# Poisson–Boltzmann potential and pressure between two like-charged plates

## Premises and conventions

I take two infinite parallel plates with inner faces at $x=\pm h/2$, so $h$ is the full separation. Each inner face carries the uniform charge density $\sigma<0$. There is no electric field inside the plates, and their outer faces are uncharged and touch the reservoir.

The gap is filled by a solution of monovalent cations and anions, in equilibrium with a reservoir that holds the number density $n$ of each species. I set the electric potential $\phi$ to zero in the reservoir, where the pressure is $p_{\rm res}$. The ions are point charges that respond to the mean potential, and the solvent has the constant permittivity $\varepsilon=\varepsilon_r\varepsilon_0$. I write $k_B$ for Boltzmann's constant and keep $k$ for the elliptic modulus.

With $\psi=e\phi/k_BT$, the Boltzmann distribution gives $n_\pm=n\,e^{\mp\psi}$, hence the charge density

$$\rho=e(n_+-n_-)=-2en\sinh\psi .$$

Poisson's equation $\varepsilon\phi''=-\rho$ becomes

$$\psi''=\kappa^2\sinh\psi,\qquad \kappa^2=\frac{2ne^2}{\varepsilon k_BT}.$$

Gauss's law at the right wall, with no field inside the plate, gives $\varepsilon\phi'(h/2)=\sigma$. In reduced form,

$$\psi'(h/2)=-\kappa s,\qquad s=\frac{e|\sigma|}{\varepsilon k_BT\,\kappa}>0,$$

and the left wall gives $\psi'(-h/2)=+\kappa s$.

**Uniqueness and symmetry.** Suppose $\psi_1$ and $\psi_2$ both solve this problem, and let $w=\psi_1-\psi_2$. Since $w'=0$ at both walls, multiplying the difference of the two equations by $w$ and integrating by parts gives

$$-\int_{-h/2}^{h/2}w'^2\,dx=\kappa^2\int_{-h/2}^{h/2}(\sinh\psi_1-\sinh\psi_2)(\psi_1-\psi_2)\,dx .$$

The left side is not positive. The right side is not negative, because $\sinh$ increases. Both vanish, so $w=0$. The reflected function $\psi(-x)$ solves the same problem, so $\psi$ is even and $\psi'(0)=0$.

**Sign of the midplane value.** Let $\psi_0=\psi(0)$. If $\psi_0=0$, the initial data give $\psi\equiv0$. If $\psi_0>0$, the equation makes $\psi$ convex and increasing for $x>0$. Either case contradicts the negative slope at the right wall. Hence $\psi_0<0$, and $\psi$ decreases for $x>0$.

## First integral

I multiply the differential equation by $2\psi'$ and integrate from the midplane, where $\psi'=0$:

$$\psi'^2=2\kappa^2(\cosh\psi-\cosh\psi_0).$$

## Reduction to an elliptic integral

Let $u=e^\psi$ and $k=e^{\psi_0}$, so $0<k<1$. Then $2\cosh\psi=u+1/u$ and $2\cosh\psi_0=k+1/k$. Since $u'=u\psi'$,

$$u'^2=\kappa^2u^2\left(u+\frac1u-k-\frac1k\right)=\kappa^2u(u-k)\left(u-\frac1k\right).$$

For $x>0$, $u$ falls from $k$ towards zero. I therefore set $u=kw^2$ with $w>0$ and $w(0)=1$. The left side becomes $4k^2w^2w'^2$. On the right,

$$(kw^2-k)\left(kw^2-\frac1k\right)=(1-w^2)(1-k^2w^2).$$

Cancelling the common factor $kw^2$ and choosing the decreasing branch gives

$$w'=-\frac{\kappa}{2\sqrt k}\sqrt{(1-w^2)(1-k^2w^2)}\qquad(x>0).$$

My convention for elliptic integrals uses the modulus $k$ and the algebraic upper limit:

$$F(w,k)=\int_0^w\frac{dt}{\sqrt{(1-t^2)(1-k^2t^2)}},\qquad K(k)=F(1,k).$$

The singularity at $t=1$ is integrable, so separation of variables gives

$$z\equiv\frac{\kappa x}{2\sqrt k}=\int_w^1\frac{dt}{\sqrt{(1-t^2)(1-k^2t^2)}}=K(k)-F(w,k).$$

The Jacobi function $\operatorname{sn}$ is the inverse of $F$, so $w=\operatorname{sn}(K-z,k)$. The quarter-period shift turns this into $w=\operatorname{cd}(z,k)$, where $\operatorname{cd}=\operatorname{cn}/\operatorname{dn}$. Therefore

$$\boxed{e^{\psi(x)}=k\,\operatorname{cd}^2\!\left(\frac{\kappa x}{2\sqrt k},k\right),\qquad k=e^{\psi_0}.}$$

The right side is even in $x$, so it covers both halves of the gap. It first vanishes at $z=K(k)$, where $\psi\to-\infty$. A finite potential throughout the gap therefore requires

$$\frac{\kappa h}{4}<\sqrt k\,K(k).$$

## Fixing the modulus from the wall charge

Let $\psi_s=\psi(h/2)$. Putting $\psi'(h/2)=-\kappa s$ into the first integral gives

$$\cosh\psi_s=\cosh\psi_0+\frac{s^2}{2}.$$

Together with

$$e^{\psi_s}=k\,\operatorname{cd}^2\!\left(\frac{\kappa h}{4\sqrt k},k\right),$$

this is one equation for $k$. The product $\sqrt k\,K(k)$ increases from zero to infinity on $0<k<1$, so the allowed moduli form an interval $k_{\min}<k<1$. As $k\to k_{\min}$, the cd function at the wall tends to zero and $\cosh\psi_s-\cosh\psi_0$ diverges. As $k\to1$ at fixed $h$, $\operatorname{cd}\to1$ and this difference tends to zero. By continuity a solution exists for every $s>0$. Two different moduli would give two different potentials for the same wall charge, which the uniqueness argument excludes.

## Theta-function form

For the numerical solution I use a form in which the unknown is the nome $q$, with $0<q<1$. My convention is

$$\theta_2(v)=2q^{1/4}\sum_{m=0}^\infty q^{m(m+1)}\cos[(2m+1)v],$$

$$\theta_3(v)=1+2\sum_{m=1}^\infty q^{m^2}\cos(2mv).$$

I write $\theta_2$ and $\theta_3$ without an argument for their values at $v=0$. Jacobi's identities state

$$k=\frac{\theta_2^2}{\theta_3^2},\qquad K=\frac{\pi}{2}\theta_3^2,\qquad \operatorname{cd}(z,k)=\frac{\theta_3}{\theta_2}\,\frac{\theta_2(v)}{\theta_3(v)},\qquad v=\frac{z}{\theta_3^2}.$$

In the boxed potential, the prefactor $k$ cancels the square of $\theta_3/\theta_2$. Since $\sqrt k=\theta_2/\theta_3$, the argument also simplifies:

$$e^{\psi/2}=\frac{\theta_2(v)}{\theta_3(v)},\qquad v=\frac{\kappa x}{2\theta_2\theta_3}.$$

The condition $z<K$ reads $v<\pi/2$. At the wall, $v_s=\kappa h/(4\theta_2\theta_3)$. With $r_s=\theta_2(v_s)/\theta_3(v_s)$, the charge condition becomes

$$\frac12\left(r_s^2+\frac1{r_s^2}\right)-\frac12\left(k+\frac1k\right)=\frac{s^2}{2}.$$

## Pressure on the plates

The electric force density on the solution is $-\rho\nabla\phi$. In mechanical equilibrium it balances the pressure gradient:

$$\nabla p=-\rho\nabla\phi=2nk_BT\sinh\psi\,\nabla\psi=\nabla(2nk_BT\cosh\psi).$$

Integrating along a path through the solution from the reservoir, where $\psi=0$, gives

$$p=p_{\rm res}+2nk_BT(\cosh\psi-1).$$

The right plate feels the outward push $p(h/2)$ and an electric force on its surface charge. The field is $-\phi'(h/2)$ on the liquid side and zero on the plate side, so the charge experiences their mean. With $\sigma=\varepsilon\phi'(h/2)$, the electric force per area along $+x$ is

$$-\frac{\sigma\phi'(h/2)}2=-\frac{\varepsilon\phi'(h/2)^2}{2}.$$

The reservoir pushes inward on the outer face with $p_{\rm res}$. The net outward force per area is thus

$$P=2nk_BT(\cosh\psi_s-1)-\frac{\varepsilon\phi'(h/2)^2}{2}.$$

The definition of $\kappa$ and the first integral give

$$\frac{\varepsilon\phi'^2}{2}=\frac{nk_BT}{\kappa^2}\psi'^2=2nk_BT(\cosh\psi-\cosh\psi_0).$$

Subtracting this at the wall leaves the midplane value:

$$\boxed{P=2nk_BT(\cosh\psi_0-1)=nk_BT\,\frac{(1-k)^2}{k}.}$$

It is positive for $\psi_0\ne0$, so the plates repel.

## Large separation at fixed charge

I now let $h\to\infty$ with $\sigma$, $n$, $T$ and $\varepsilon$ fixed. The bound $\sqrt k\,K(k)>\kappa h/4$ forces $k\to1$. Let $k'=\sqrt{1-k^2}$.

**Complete integral.** The substitution $t=\tan\theta$ in the trigonometric form of $K$ gives

$$K(k)=\int_0^\infty\frac{dt}{\sqrt{(1+t^2)(1+k'^2t^2)}}.$$

The map $t\mapsto1/(k't)$ leaves the integrand with its differential unchanged in magnitude and exchanges the two sides of $t=1/\sqrt{k'}$. Hence

$$K(k)=2\int_0^{1/\sqrt{k'}}\frac{dt}{\sqrt{(1+t^2)(1+k'^2t^2)}}.$$

On this interval $k'^2t^2\le k'$, so the second factor changes the integral by a relative amount $O(k')$. Therefore

$$K(k)=2\operatorname{arsinh}\!\left(\frac1{\sqrt{k'}}\right)[1+O(k')]=\ln\frac4{k'}+o(1).$$

**Incomplete integral.** The wall relation tends to $\cosh\psi_\infty=1+s^2/2$, where $\psi_\infty<0$ is the limiting wall potential. The half-angle formula gives

$$\sinh\frac{|\psi_\infty|}{2}=\frac s2.$$

The upper limit $w_s=\sqrt{e^{\psi_s}/k}$ tends to $w_\infty=e^{\psi_\infty/2}<1$. The integrand of $F$ converges uniformly on the relevant interval, so

$$F(w_s,k)\to\operatorname{artanh}w_\infty=-\frac12\ln\gamma,\qquad \gamma=\frac{1-w_\infty}{1+w_\infty}=\tanh\frac{|\psi_\infty|}{4}.$$

**Gap equation.** At $x=h/2$ the elliptic solution reads $\kappa h/(4\sqrt k)=K(k)-F(w_s,k)$. I may replace $\sqrt k$ on the left by one, since the bound on $h$ gives

$$\frac{\kappa h}{4}\left(\frac1{\sqrt k}-1\right)<K(k)(1-\sqrt k)\le K(k)\,k'^2\to0.$$

Consequently

$$\frac{\kappa h}{4}=\ln\frac4{k'}+\frac12\ln\gamma+o(1),\qquad k'\sim4\sqrt\gamma\,e^{-\kappa h/4}.$$

Since $1-k=k'^2/(1+k)\sim k'^2/2$, I obtain $|\psi_0|\sim1-k\sim8\gamma e^{-\kappa h/2}$. The pressure is quadratic in $1-k$, so

$$\boxed{P\sim nk_BT\,(8\gamma)^2e^{-\kappa h}.}$$

The midplane potential decays with the half-separation, and the pressure with the full separation.

## Illustration: a model silica nanoslit in NaCl solution

I model the slit by two plates at separation 10 nm, in equilibrium with a fully dissociated NaCl solution of 10 mol/m³ (that is, 10 mM) at 300 K. I assume a relative solvent permittivity of 80 and a negative wall charge of magnitude 0.02 C/m². The silica walls enter through this assumed charge, so the results belong to the model.

The ion density is $n=N_Ac$, with $c$ the salt concentration. It gives a screening length $1/\kappa$ of 3.08 nm, a reduced separation $\kappa h$ of 3.25 and a reduced wall charge $s$ of 3.36.

I solve the charge condition for $q$, keeping four terms in the series for $\theta_2$ and the constant plus four cosine terms in that for $\theta_3$. The root satisfies $v_s<\pi/2$, so it belongs to the finite potential.

| Quantity | Value |
|---|---:|
| Nome $q$ | 0.0130 |
| Modulus $k$ | 0.433 |
| Midplane value $\psi_0$ | −0.836 |
| Midplane potential $\phi(0)$ | −21.6 mV |
| Wall value $\psi_s$ | −2.64 |
| Wall potential $\phi(h/2)$ | −68.2 mV |
| Pressure $P=2nk_BT(\cosh\psi_0-1)$ | 18.5 kPa |

For the large-separation formula, the same charge gives $\gamma$ = 0.569 and a pressure of 20.1 kPa. This is 1.09 times the pressure from the full elliptic solution at the chosen separation.

The full elliptic pressure and the large-separation formula are compared here as functions of $h$, with the salt concentration fixed at 10 mol/m³, the temperature at 300 K, the relative permittivity at 80 and the wall charge magnitude at 0.02 C/m². At the smallest separations the formula falls well below the full pressure. It lies slightly above it at the chosen separation, and the two curves merge as the gap widens.

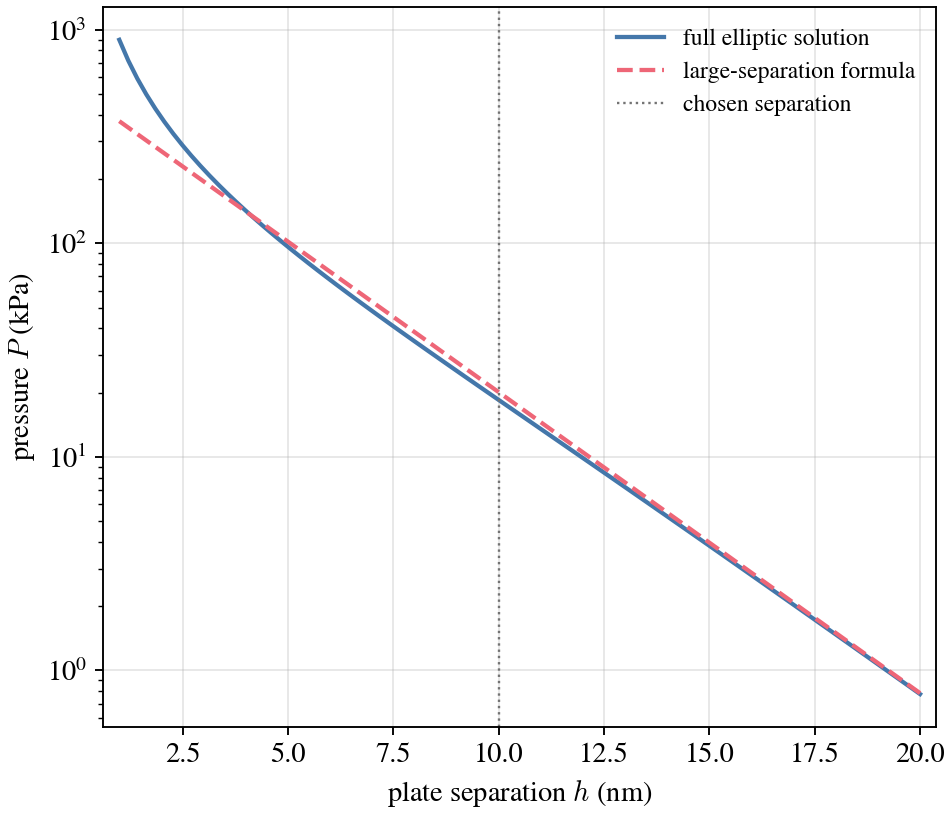

